Highest wafer temperature for a required anisotropy: organic underlayer in an O₂ plasma

PROBLEM

An organic underlayer is etched through the openings of a mask in an O₂ plasma. Ions drive a purely vertical removal, and oxygen atoms cause a thermally activated removal that is equally fast in every direction. The layer is a model system with the following data.

Ion-driven vertical rate (assumed): R_i = 5 nm/s
Prefactor of the thermal rate (assumed): B = 400 nm/s
Activation energy of the thermal rate (assumed): E_a = 0.20 eV
Required anisotropy: A = 0.95
Thickness of the underlayer: d = 200 nm
Heat flux from the plasma into the wafer (assumed): q = 5000 W/m²
Thermal conductance per area between wafer and chuck (assumed): h_g = 500 W/(m² K)

The anisotropy is defined as α = 1 − R_lat/R_vert, where R_lat is the lateral rate at the sidewall and R_vert is the total vertical rate at the floor. Find

(a) the highest wafer temperature at which α is at least A;
(b) the lateral recess under each mask edge at that temperature, at the moment when the floor has crossed the whole layer;
(c) the highest chuck temperature that keeps the wafer within the limit;
(d) the anisotropy on a wafer held at 340 K, and the ion-driven rate that would restore α = A there;
(e) the new temperature limit if the ion-driven rate falls to 0.90 times its stated value.

RESULT

The requirement α ≥ A is met when

T ≤ T_max = E_a / (k ln Λ), with Λ = A B / [(1 − A) R_i],

provided that Λ > 1. Here T is the absolute wafer temperature and k is the Boltzmann constant. If Λ ≤ 1, the requirement is met at every finite temperature.

The answers for the model layer are:

(a) T_max = 316.8 K
(b) recess = 10.0 nm under each edge
(c) highest chuck temperature = 306.8 K
(d) α = 0.920; restoring ion-driven rate = 8.25 nm/s
(e) new limit = 312.3 K

PREMISES

1. The ions arrive vertically. They strike the open floor and reach no surface under the mask.
2. The thermal rate is r(T) = B exp(−E_a/(kT)). It has the same value on the floor and on the sidewall.
3. On the floor the two contributions add.
4. R_i, B and E_a are positive and do not depend on temperature, depth or time. The required anisotropy satisfies 0 < A < 1.
5. The mask does not erode, and the wafer has one uniform temperature.

A rate is the distance that a surface moves along its normal per unit time. R_i denotes the ion-driven part of the vertical rate. By premises 1 to 3 it equals R_vert − R_lat.

PROOF OF THE TEMPERATURE LIMIT

Premises 1 to 3 give

R_lat = r(T),
R_vert = R_i + r(T).

The thermal rate therefore appears in both the numerator and the denominator of the ratio:

α(T) = 1 − r/(R_i + r) = R_i/(R_i + r).

The requirement α ≥ A reads R_i ≥ A (R_i + r), because R_i + r is positive. Collecting the terms in R_i gives

A r ≤ (1 − A) R_i,

r(T) ≤ r_max = R_i (1 − A)/A.

This is the largest thermal rate that the requirement permits. Inserting the thermal law and dividing by B gives

exp(−E_a/(kT)) ≤ (1 − A) R_i/(A B) = 1/Λ.

The logarithm is an increasing function, so the inequality keeps its direction:

−E_a/(kT) ≤ −ln Λ, or E_a/(kT) ≥ ln Λ.

For Λ > 1 the logarithm is positive. Multiplication by the positive quantity T and division by the positive quantity ln Λ then give T ≤ E_a/(k ln Λ). Each step can be reversed, so the condition is both necessary and sufficient.

For Λ ≤ 1 the right-hand side of E_a/(kT) ≥ ln Λ is zero or negative, while the left-hand side is positive. The inequality then holds at every finite temperature. The same conclusion follows from the high-temperature limit: α approaches R_i/(R_i + B) from above, and Λ ≤ 1 means that this value is at least A.

The slope of the anisotropy follows from dr/dT = r E_a/(kT²):

dα/dT = −R_i (dr/dT)/(R_i + r)² = −[E_a/(kT²)] α (1 − α).

It is negative at every finite positive temperature, so heating the wafer lowers the anisotropy.

SOLUTION

Unrounded values are carried from one step to the next.

(a) Wafer temperature

The permitted thermal rate is

r_max = R_i (1 − A)/A = 5 nm/s × (1 − 0.95)/0.95 = 0.2632 nm/s.

The argument of the logarithm is the ratio of two rates and has no unit:

Λ = B/r_max = (400 nm/s)/(0.2632 nm/s) = 1520.0,
ln Λ = 7.3265.

Since Λ > 1, a finite limit exists. The activation energy expressed as a temperature is

E_a/k = (0.20 eV)/(8.6173 × 10⁻⁵ eV/K) = 2320.9 K,

and hence

T_max = (2320.9 K)/7.3265 = 316.8 K.

At this temperature the total vertical rate is

R_vert = R_i + r_max = 5 nm/s + 0.2632 nm/s = 5.263 nm/s.

The definition of α then returns 1 − (0.2632 nm/s)/(5.263 nm/s) = 0.950, as required. The slope formula shows that α falls there at a rate of 0.00110 per kelvin.

(b) Recess under the mask

Under the mask the surface moves along its normal at the thermal rate r. After a time t, no point of it can lie farther than r t from the vertical plane through the mask edge. The point directly beneath the mask is exposed from the start and moves laterally by exactly r t. The largest recess is therefore r t, and it lies at the top of the layer.

The floor crosses the layer in the time

t = d/R_vert = (200 nm)/(5.263 nm/s) = 38.0 s.

The recess at that moment is

r t = d R_lat/R_vert = (1 − α) d.

At the temperature limit α = A, so

recess = (1 − 0.95) × 200 nm = 10.0 nm.

An opening with two opposite edges is thus wider at the top of the underlayer than in the mask by twice this amount, 20.0 nm.

(c) Chuck temperature

In the steady state, the heat that enters the wafer from the plasma leaves it through the gap to the chuck. With wafer temperature T and chuck temperature T_c, the balance per unit area is

q = h_g (T − T_c), so T = T_c + q/h_g.

The wafer is warmer than the chuck by

q/h_g = (5000 W/m²)/(500 W/(m² K)) = 10.0 K.

The condition T ≤ T_max becomes T_c ≤ T_max − q/h_g, and the highest chuck temperature is

T_c,max = 316.8 K − 10.0 K = 306.8 K.

(d) Wafer held at 340 K

This temperature lies above T_max, so the requirement is violated. The thermal rate is

r = B exp[−(E_a/k)/T] = 400 nm/s × exp[−(2320.9 K)/(340 K)] = 0.4340 nm/s.

The anisotropy becomes

α = R_i/(R_i + r) = (5 nm/s)/(5 nm/s + 0.4340 nm/s) = 0.920.

To restore α = A at the same wafer temperature, let the ion-driven rate change to R_i′ while B and E_a stay fixed. Solving R_i′/(R_i′ + r) = A for R_i′ gives

R_i′ = A r/(1 − A) = 0.95 × (0.4340 nm/s)/(1 − 0.95) = 8.25 nm/s.

This is 1.65 times the stated ion-driven rate. The wafer temperature must be held at 340 K during the change. If the heat flux changes with the ion-driven rate, the balance in part (c) gives the chuck temperature that this needs.

(e) Reduced ion-driven rate

Let the ion-driven rate fall to f R_i, with f = 0.90, while B and E_a stay fixed. The argument of the logarithm then rises from Λ to Λ/f. The new limit T′ obeys

1/T′ = (k/E_a) ln(Λ/f) = 1/T_max + (k/E_a) ln(1/f).

The added term is positive for f < 1, so the limit moves down. In numbers,

T′ = (2320.9 K)/(7.3265 + 0.1054) = 312.3 K.

The wafer limit drops by 4.5 K. With q and h_g unchanged, the chuck limit drops by the same amount, because the two temperatures differ by the constant q/h_g.

At every wafer temperature shown, the anisotropy is lower for the reduced ion-driven rate f R_i than for the stated rate R_i. Both curves show α against T, with R_i = 5 nm/s, f = 0.90, B = 400 nm/s and E_a = 0.20 eV held fixed. The reduced-rate curve meets the required anisotropy A = 0.95 at T′, the other only at the higher temperature T_max.

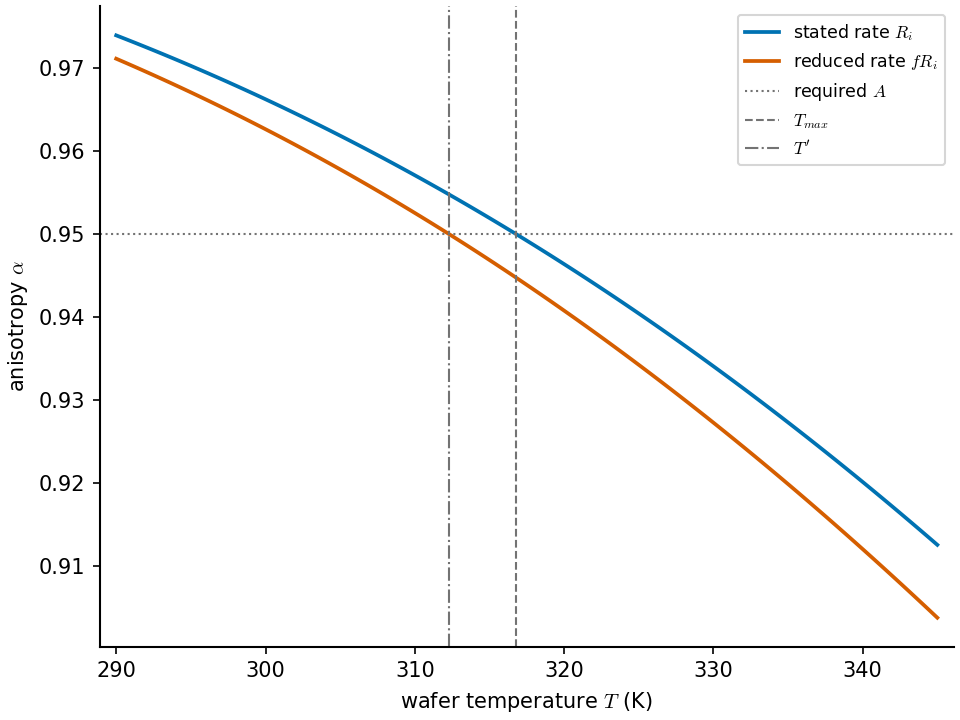

